APPENDIX: MAXWELL-WAGNER CHARGE IN A LEAKY NITRIDE BUFFER

A.1 Conventions and premises

Two uniform layers lie between plane, parallel electrodes. Layer 1 touches the positive electrode, layer 2 the grounded one. Layer i has thickness dᵢ, permittivity εᵢ and conductivity sᵢ, all constant and positive. The x axis runs from the positive electrode to the grounded one, and the fields E₁ and E₂ and the current density J are counted positive along x. The applied voltage is V > 0, and q > 0 is the elementary charge. Charges, capacitances and conductances are taken per unit area.

The conduction current in layer i is sᵢEᵢ, the electrodes supply whatever current the layers carry, and the stack is neutral before the voltage is applied. Inside a uniform layer a space charge density ρ would obey dρ/dt = −(sᵢ/εᵢ)ρ, by charge conservation together with Gauss's law. A density that starts at zero therefore stays zero. Each field is then uniform in its layer, and the stored charge sits at the interface, with density σ.

Four abbreviations shorten the algebra:

C₁ = ε₁/d₁, C₂ = ε₂/d₂, G₁ = s₁/d₁, G₂ = s₂/d₂.

The voltages across the layers are V₁ = E₁d₁ and V₂ = E₂d₂.

A.2 Problem 1: How the interface charge divides the voltage

Find V₁ and V₂ for a given applied voltage V and a given interface charge σ.

Solution. The layer voltages add up to the applied one:

V₁ + V₂ = V.

Gauss's law for a thin box around the interface gives σ = ε₂E₂ − ε₁E₁, which in terms of the voltages is

σ = C₂V₂ − C₁V₁.

Inserting V₂ = V − V₁ gives σ = C₂V − (C₁ + C₂)V₁, and hence

V₁ = (C₂V − σ)/(C₁ + C₂),
V₂ = (C₁V + σ)/(C₁ + C₂).

For σ = 0 this is the capacitive divider. A negative interface charge raises the voltage across layer 1 and lowers that across layer 2 by the same amount, |σ|/(C₁ + C₂).

A.3 Problem 2: Steady charge and relaxation time

The voltage V is switched on at t = 0 and then held. Find σ(t).

Solution. Layer 1 brings the current density s₁E₁ = G₁V₁ to the interface, and layer 2 carries away s₂E₂ = G₂V₂. Charge conservation gives

dσ/dt = G₁V₁ − G₂V₂.

With the voltages of Problem 1,

dσ/dt = [(G₁C₂ − G₂C₁)V − (G₁ + G₂)σ]/(C₁ + C₂).

This has the form dσ/dt = (σ∞ − σ)/τ, with

σ∞ = V(G₁C₂ − G₂C₁)/(G₁ + G₂),
τ = (C₁ + C₂)/(G₁ + G₂).

Multiplying numerator and denominator of σ∞ by d₁d₂ restores the material parameters:

σ∞ = V(ε₂s₁ − ε₁s₂)/(d₁s₂ + d₂s₁),
τ = (ε₁/d₁ + ε₂/d₂)/(s₁/d₁ + s₂/d₂).

The rate dσ/dt is finite, so σ does not jump when the voltage does. It starts from zero, and the solution is

σ(t) = σ∞(1 − e^(−t/τ)).

The stack begins as a capacitive divider and ends as a resistive one. In the steady state G₁V₁ = G₂V₂, so that

V₁ = VG₂/(G₁ + G₂), V₂ = VG₁/(G₁ + G₂).

Putting these into σ = C₂V₂ − C₁V₁ returns σ∞, which confirms the result without the differential equation.

A.4 Problem 3: Sign and bounds of the steady charge

Which property of the layers decides the sign of σ∞, and between which values does σ∞ lie?

Solution. Let τ₁ = ε₁/s₁ and τ₂ = ε₂/s₂ be the dielectric relaxation times of the two materials. The steady current density is J∞ = s₁E₁ = s₂E₂, so the fields are J∞/s₁ and J∞/s₂. Gauss's law at the interface then reads

σ∞ = J∞(τ₂ − τ₁).

The charge is positive if the layer on the positive side relaxes faster, negative if it relaxes more slowly, and zero if the two times agree. For equal permittivities the comparison reduces to one of conductivities: a less conductive layer on the positive side gives a negative charge.

For the bounds, write the steady charge as

σ∞ = [G₁(C₂V) + G₂(−C₁V)]/(G₁ + G₂).

This is a mean of C₂V and −C₁V with the positive weights G₁ and G₂. Therefore

−C₁V < σ∞ < C₂V.

The lower bound is approached for G₂/G₁ → ∞, when the whole voltage falls across layer 1. The upper bound is approached for G₁/G₂ → ∞, when it falls across layer 2.

The relaxation time is a mean of the same kind. Since Cᵢ = Gᵢτᵢ,

τ = (G₁τ₁ + G₂τ₂)/(G₁ + G₂),

so τ lies between τ₁ and τ₂ when these differ. Multiplying both conductivities by a common factor λ leaves σ∞ unchanged and divides τ by λ. The stored charge thus depends on the ratio of the conductivities, while the time scale depends on their absolute size too.

A.5 Problem 4: What the terminal current reveals

Find the terminal current density J(t) for t > 0, after the instantaneous charging of the capacitive divider. Can its transient show the sign of the stored charge?

Solution. The terminal current density is the sum of conduction and displacement current, and it is the same in both layers:

J = G₁V₁ + C₁ dV₁/dt = G₂V₂ + C₂ dV₂/dt.

Multiply the first form by C₂, the second by C₁, and add. The derivatives combine to C₁C₂ d(V₁ + V₂)/dt, which vanishes at constant V. What remains is

J = (C₂G₁V₁ + C₁G₂V₂)/(C₁ + C₂).

The charge still missing from the steady state is δ = σ∞ − σ = σ∞e^(−t/τ). By Problem 1, V₁ exceeds its steady value by δ/(C₁ + C₂), and V₂ falls short of its steady value by the same amount. Hence

J − J∞ = δ(C₂G₁ − C₁G₂)/(C₁ + C₂)².

From Problem 2, C₂G₁ − C₁G₂ = σ∞(G₁ + G₂)/V. With this,

J − J∞ = [σ∞²/(Vτ(C₁ + C₂))] e^(−t/τ).

The excess current contains the square of σ∞. For σ∞ ≠ 0 the terminal current falls towards its steady value whichever sign the interface charge has. For known V and known capacitances, its transient gives τ and the magnitude |σ∞|. Whether these fix the sign follows from the conductances, which by Problem 2 are

G₁ = (C₁V + σ∞)/(Vτ), G₂ = (C₂V − σ∞)/(Vτ).

If |σ∞| is smaller than both C₁V and C₂V, both conductances are positive for either sign of σ∞, and the transient does not show the sign. Otherwise one of the signs would make a conductance zero or negative, and the other sign is the true one.

Integration over time from zero to infinity gives the excess charge that passes the terminals:

Q = σ∞²/[V(C₁ + C₂)].

A.6 Problem 5: From buffer charge to on-resistance

The positive electrode is now a two-dimensional electron gas, the channel of a transistor. In the off state it lies at V above the grounded lower electrode. In the on state the voltage across the stack is set to zero. The electric displacement above the channel is held fixed, the polarisation of the layers is constant, and the mobility does not change. Find the channel's electron density and its sheet resistance just after turn-on, and a bound on the increase in resistance.

Solution. Let n₀ be the electron density of the channel at V = 0 and σ = 0. Gauss's law at the channel says that a field E₁ below it requires an additional positive charge ε₁E₁ = C₁V₁ in the channel. That charge is a deficit of electrons:

n = n₀ − C₁V₁/q.

Define the series capacitance C_s = C₁C₂/(C₁ + C₂) and the share β = C₁/(C₁ + C₂). Problem 1 then gives C₁V₁ = C_sV − βσ. The densities just before and just after turn-on are

n_off = n₀ − C_sV/q + βσ/q,
n_on = n₀ + βσ/q,

with the same σ in both, because the interface charge does not jump.

A negative interface charge therefore removes electrons from the channel in the on state. After a long off state the loss is

Δn = β|σ∞|/q for σ∞ < 0.

At constant mobility the sheet resistance is proportional to 1/n. Relative to its value in the uncharged stack it is

r_on = n₀/(n₀ − Δn)

just after turn-on. With V = 0 the equation of Problem 2 becomes dσ/dt = −σ/τ, so the resistance recovers as

r(t) = n₀/(n₀ − Δn e^(−t/τ)).

Here t counts from turn-on. A chosen ratio r* with 1 < r* < r_on is reached at

t* = τ ln[Δn r*/(n₀(r* − 1))].

The bound follows from the difference of the two densities, n_on = n_off + C_sV/q. The channel acts as an electrode in the off state if it still holds electrons, n_off > 0. Then n_on > C_sV/q, and

r_on < qn₀/(C_sV).

This bound contains no conductivity. A channel that survives the off state as an electrode keeps more than C_sV/q electrons per unit area after turn-on.

A.7 Problem 6: Repeated switching

The transistor is off for a time t_off, with V across the stack, and on for a time t_on, with zero voltage across it. This cycle repeats. Find the interface charge at each turn-on once the cycle has become periodic, and its limit for a period much shorter than τ.

Solution. Let a = e^(−t_off/τ) and b = e^(−t_on/τ). Call the charge at the end of the off interval σ_h and at the end of the on interval σ_l. Relaxation towards σ∞ and then towards zero gives

σ_h = σ∞(1 − a) + aσ_l,
σ_l = bσ_h.

Eliminating σ_l yields

σ_h = σ∞(1 − a)/(1 − ab).

A deviation from this periodic state is multiplied by ab = e^(−(t_off + t_on)/τ) in each period. The periodic state is thus approached with the time constant τ, however short the period is.

Let f = t_off/(t_off + t_on) be the off fraction. When the period tends to zero at fixed f, the numerator 1 − a tends to t_off/τ and the denominator 1 − ab to (t_off + t_on)/τ, each to first order. Hence

σ_h → fσ∞.

In the same limit b → 1, so σ_l has the same value. The interface responds to the time average of the voltage, and the resistance ratio becomes n₀/(n₀ − fΔn).

A.8 Problem 7: Undoped GaN on carbon-doped GaN at 600 V

An undoped GaN layer carries the channel on its upper side and lies on carbon-doped GaN, below which is a grounded conducting plane. The off-state voltage is 600 V. Find the stored charge, the fields, the relaxation time and the change in on-resistance.

Data. The c axis is normal to the layers. The static dielectric constant of GaN along c is 10.4 at 300 K (compiled value, Ioffe Institute). It is assigned to both layers, on the assumption that carbon doping leaves it unchanged. The other parameters belong to a model device:

• assumed thickness of the undoped layer, d₁ = 1000 nm
• assumed thickness of the carbon-doped layer, d₂ = 5000 nm
• assumed conductivity of the undoped layer, s₁ = 2 × 10⁻¹³ A/(V cm)
• assumed conductivity of the carbon-doped layer, s₂ = 3 × 10⁻¹³ A/(V cm)
• assumed channel density in the uncharged stack, n₀ = 10¹³ cm⁻²

The results below are those of this model.

Solution, part (a): charge and fields. With a common permittivity ε, Problem 2 gives

σ∞ = −εV(s₂ − s₁)/(d₁s₂ + d₂s₁),
τ = ε(d₁ + d₂)/(d₁s₂ + d₂s₁).

The undoped layer is on the positive side and has the lower conductivity, so the charge is negative. Its magnitude corresponds to 2.65 × 10¹² electrons per cm², and the relaxation time is 4.25 s.

Just after the voltage is applied, σ = 0 and both layers have the field V/(d₁ + d₂) = 1.00 × 10⁶ V/cm. In the steady state the fields are:

• undoped layer: 1.38 × 10⁶ V/cm
• carbon-doped layer: 9.23 × 10⁵ V/cm

The negative interface charge has moved voltage from the carbon-doped layer to the undoped one.

The steady leakage current density is 2.77 × 10⁻⁷ A/cm². By Problem 4 the excess current at the start of the transient is 2.31 percent of it.

Solution, part (b): on-resistance after a long off state. The channel must first be shown to act as an electrode throughout. As σ falls from zero to σ∞, the field in the undoped layer rises, so the channel density is lowest in the steady state. There it is n₀ − εE₁/q = 2.04 × 10¹² cm⁻², which is positive.

For equal permittivities the share of Problem 5 is β = d₂/(d₁ + d₂) = 0.833. The electron loss after turn-on is then

Δn = β|σ∞|/q = 2.21 × 10¹² cm⁻².

The sheet resistance just after turn-on is 1.28 times that of the uncharged stack. It falls to 1.05 times that value after t* = 6.52 s.

Solution, part (c): repeated switching. Let the transistor be off for 6 × 10⁻⁶ s and on for 4 × 10⁻⁶ s in each period. The off fraction is f = 0.600, and the formula of Problem 6 gives σ_h/σ∞ = 0.600. Once the cycle is periodic, the resistance ratio at turn-on is 1.15.

Solution, part (d): dependence on the conductivity ratio. Let k = s₂/s₁. The steady field in the undoped layer is

E₁ = Vk/(d₁k + d₂),

which increases with k. The condition εE₁ < qn₀, that the channel still holds electrons, becomes k(εV − qn₀d₁) < qn₀d₂. In this model εV > qn₀d₁, so

k < qn₀d₂/(εV − qn₀d₁) = 2.04.

The assumed conductivities have k = 1.50 and meet this condition. As k approaches its limit, the resistance ratio after a long off state approaches the bound of Problem 5,

qn₀/(C_sV) = 1.74, with C_s = ε/(d₁ + d₂).

For k = 1 the interface charge vanishes and the ratio is 1. For k < 1 the charge is positive, and it adds electrons to the channel after turn-on instead of removing them. In this model an increase in on-resistance thus requires the carbon-doped layer to conduct better than the undoped layer above it.

The resistance ratio rises steadily with k, passes 1 at k = 1 and approaches the bound 1.74 at the right end of the curve, where k nears its limit 2.04. Plotted is r_on after a long off state at V = 600 V, with d₁ = 1000 nm, d₂ = 5000 nm, n₀ = 10¹³ cm⁻² and a dielectric constant of 10.4 held fixed.

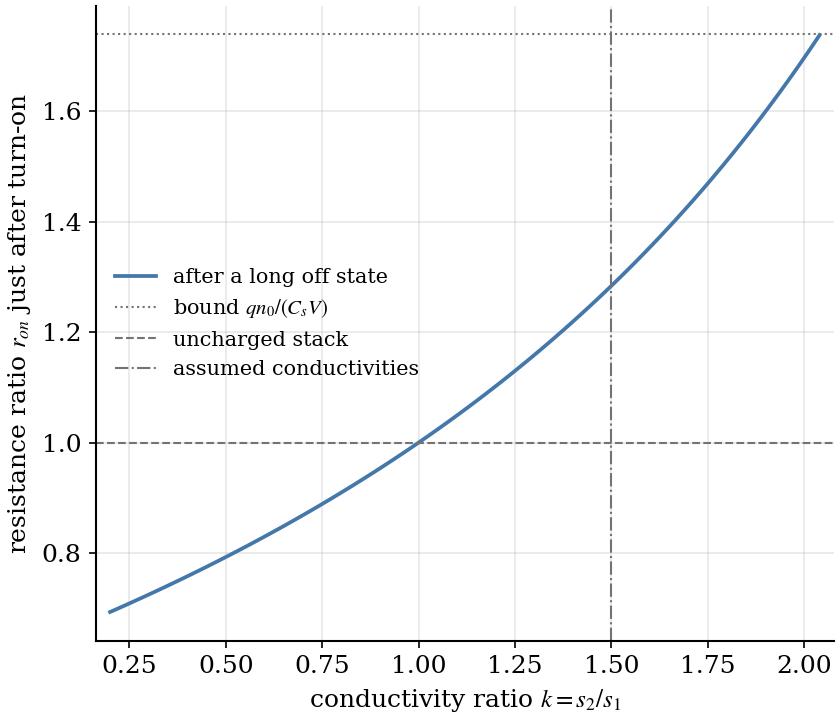

